\section{Worked problem: GaAs etched in still bromine--methanol}

\subsection{Problem}

A wide, flat GaAs wafer lies face up under a still layer of bromine--methanol of depth $H=$ 7 mm. The vessel is closed and filled to the lid, so no bromine leaves through the top of the liquid. The initial bromine concentration is uniform, $c_b=$ 1.2 $\mathrm{nm^{-3}}$ (molecules of $\mathrm{Br_2}$ per volume).

Use a model with these premises:
\begin{itemize}
\item Bromine moves by diffusion alone, in one dimension, with an assumed constant coefficient $D=$ 1000 $\mathrm{\mu m^2/s}$. It does not react with the methanol.
\item The surface reaction is instantaneous, so $c=0$ at the GaAs surface.
\item The assumed overall reaction is $\mathrm{GaAs}+3\,\mathrm{Br_2\rightarrow GaBr_3+AsBr_3}$, and the products dissolve.
\item The solid holds an assumed $n=$ 22 $\mathrm{nm^{-3}}$ formula units of GaAs.
\item The liquid gains as much volume as the solid loses. The liquid therefore stays at rest while the surface recedes.
\end{itemize}

Find (a) the etched depth and the etch rate after 600 s, and (b) the time needed to etch 20 $\mathrm{\mu m}$.

\subsection{Solution}

\paragraph{Equations.} Let $y$ point from the original surface into the liquid. At time $t$ the GaAs surface is at $y=-s(t)$, with $s(0)=0$. Treat the liquid as infinitely deep for now; the last step checks this. In the resting liquid,
\begin{equation}
\frac{\partial c}{\partial t}=D\frac{\partial^2 c}{\partial y^2},\qquad c(-s,t)=0,\qquad c(\infty,t)=c_b,
\end{equation}
and $c=c_b$ for all $y>0$ at the start.

Let $N$ be the number of $\mathrm{Br_2}$ molecules consumed per volume of solid. Each formula unit takes three, so $N=3n=$ 66 $\mathrm{nm^{-3}}$. Because $c=0$ at the moving surface, its motion sweeps up no additional bromine, and the diffusive flux supplies the whole reaction:
\begin{equation}
N\frac{ds}{dt}=D\left.\frac{\partial c}{\partial y}\right|_{y=-s}.
\end{equation}

\paragraph{Similarity solution.} The data contain no length or time scale apart from $\sqrt{Dt}$, so try $s=2\lambda\sqrt{Dt}$ with a constant, dimensionless $\lambda>0$. A constant plus a multiple of $\mathrm{erf}[y/(2\sqrt{Dt})]$ solves the diffusion equation. The two boundary conditions fix both coefficients:
\begin{equation}
c=c_b\,\frac{\mathrm{erf}\!\left(\dfrac{y}{2\sqrt{Dt}}\right)+\mathrm{erf}\,\lambda}{1+\mathrm{erf}\,\lambda}.
\end{equation}
As $t\to0$ at fixed $y>0$, this tends to $c_b$, as the initial condition requires. The flux into the surface is
\begin{equation}
D\left.\frac{\partial c}{\partial y}\right|_{y=-s}=c_b\sqrt{\frac{D}{\pi t}}\;\frac{e^{-\lambda^2}}{1+\mathrm{erf}\,\lambda}.
\end{equation}
The surface recedes at $ds/dt=\lambda\sqrt{D/t}$. Put both into the surface balance; the factor $\sqrt{D/t}$ cancels and leaves
\begin{equation}
\sqrt{\pi}\,\lambda\,e^{\lambda^2}\left(1+\mathrm{erf}\,\lambda\right)=\frac{c_b}{N}.
\end{equation}
The left side rises continuously from zero without bound for $\lambda\ge0$, so there is one positive root.

\paragraph{Bromine balance.} The bromine missing from the liquid, per area, must equal $Ns$. Integrating the profile gives
\begin{equation}
\int_0^\infty(c_b-c)\,dy-\int_{-s}^0c\,dy
=\frac{2c_b\sqrt{Dt}}{\sqrt{\pi}}\,\frac{e^{-\lambda^2}}{1+\mathrm{erf}\,\lambda}=2\lambda N\sqrt{Dt}=Ns,
\end{equation}
where the second equality uses the equation for $\lambda$.

\paragraph{(a) Depth and rate.} The concentration ratio is $c_b/N=$ 0.01818, and the numerical root is $\lambda=$ 0.01014. Hence
\begin{equation}
s=2\lambda\sqrt{Dt}=2\,(0.01014)\sqrt{(1000\ \mathrm{\mu m^2/s})(600\ \mathrm{s})}=15.7\ \mathrm{\mu m}.
\end{equation}
The rate at that moment is
\begin{equation}
\frac{ds}{dt}=\frac{s}{2t}=\frac{15.7\ \mathrm{\mu m}}{2\,(600\ \mathrm{s})}=13.1\ \mathrm{nm/s}.
\end{equation}

If the absorbing surface were held at $y=0$, the flux would be $c_b\sqrt{D/(\pi t)}$ and the depth $s_0=2(c_b/N)\sqrt{Dt/\pi}$. The ratio is
\begin{equation}
\frac{s}{s_0}=\frac{e^{-\lambda^2}}{1+\mathrm{erf}\,\lambda}<1.
\end{equation}
Here the recession of the surface lowers the depth by 1.14 percent.

\paragraph{(b) Time for the target depth.} Solve $s=2\lambda\sqrt{Dt}$ for the time, with $s_1=$ 20 $\mathrm{\mu m}$:
\begin{equation}
t_1=\frac{s_1^2}{4\lambda^2D}=\frac{(20\ \mathrm{\mu m})^2}{4\,(0.01014)^2\,(1000\ \mathrm{\mu m^2/s})}=972\ \mathrm{s}.
\end{equation}

\paragraph{Check of the bath depth.} The closed top requires zero flux at $y=H$. In the infinite-bath solution, the flux there, relative to the flux at the GaAs surface, is
\begin{equation}
\exp\!\left(\lambda^2-\frac{H^2}{4Dt}\right).
\end{equation}
This ratio grows with time. At $t_1$, the later of the two times, it is 3.4 parts per million, so the solution meets the condition at the top to that fraction of the surface flux.

\paragraph{Answer.} In this model, 600 s of etching removes 15.7 $\mathrm{\mu m}$, with a final rate of 13.1 nm/s. Etching 20 $\mathrm{\mu m}$ takes 972 s.

How does the etched depth grow with time? The curve shows $s=2\lambda\sqrt{Dt}$ for $c_b=$ 1.2 $\mathrm{nm^{-3}}$, $D=$ 1000 $\mathrm{\mu m^2/s}$ and $N=$ 66 $\mathrm{nm^{-3}}$, and the points mark the answers to (a) and (b). Etching slows steadily, so the first half of the 20 $\mathrm{\mu m}$ takes only a quarter of the 972 s.

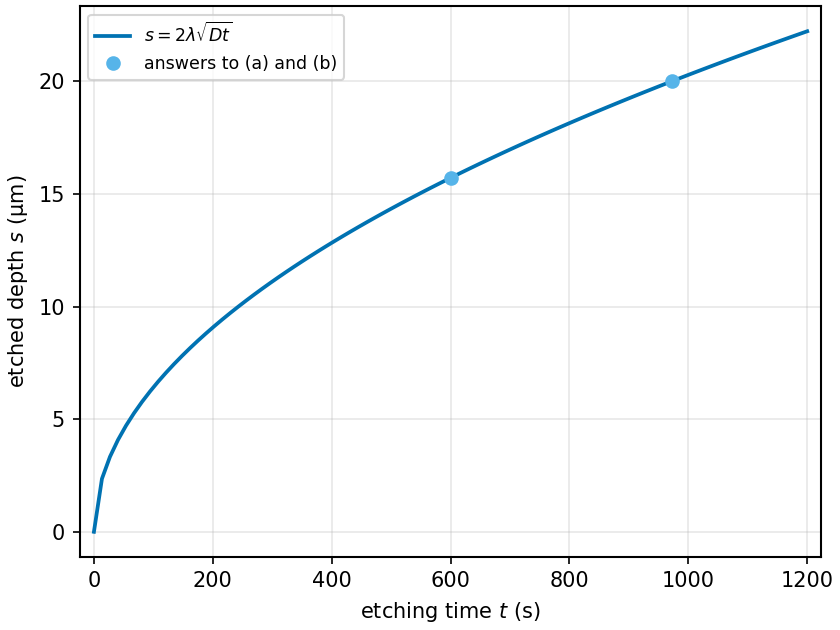

